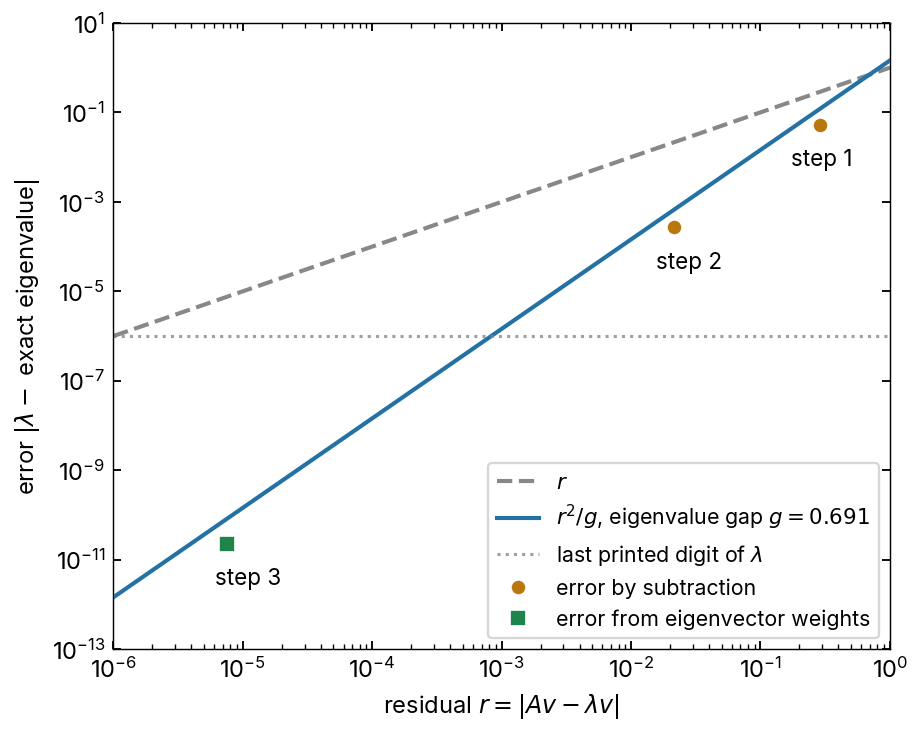

You read the residual of step 3, about $7.5\times10^{-6}$, as the error of the eigenvalue. That would put the point on the dashed grey line. Go straight down from that line to the green square: the eigenvalue is better than your reading by more than five powers of ten.

The two axes measure different things. The residual $r=|Av-\lambda v|$ tests how well the unit vector $v$ fits, and you can compute it without knowing the answer. The error compares $\lambda=v^TAv$ with the exact eigenvalue. Here $A$ is a symmetric 3×3 model matrix, and each step of the iteration improves $v$.

What links them is the contamination of $v$. Suppose it still contains a small amount $\varepsilon$ of one wrong eigenvector, whose eigenvalue lies a distance $g$ away. Then

- the residual is about $\varepsilon g$,
- the error is about $\varepsilon^2 g$: a symmetric matrix has perpendicular eigenvectors, so $\lambda$ is an average of the eigenvalues, in which the wrong one has weight $\varepsilon^2$.

Eliminate $\varepsilon$ and you get error $\approx r^2/g$, the blue line. It drops two decades for every decade you move left.

Test it on the points. From step 2 to step 3 the residual shrinks from about $0.022$ to $7.5\times10^{-6}$, a factor of roughly 3000. The error should then shrink by about $9\times10^6$. Starting from $3\times10^{-4}$, that predicts about $3\times10^{-11}$. Compare this with the height of the square. That height was worked out from the wrong eigenvectors' weights in $v$, since subtracting printed eigenvalues can't resolve anything so far below the dotted line.

Why do all three points sit a little under the blue line? The eigenvalue sought is the middle one of three. Contamination from above pulls $\lambda$ up, contamination from below pulls it down, and the two partly cancel.

So if you want $\lambda$ good to $10^{-6}$, find where the blue line meets the dotted one and read the residual below it. That is how small $r$ has to be for this matrix.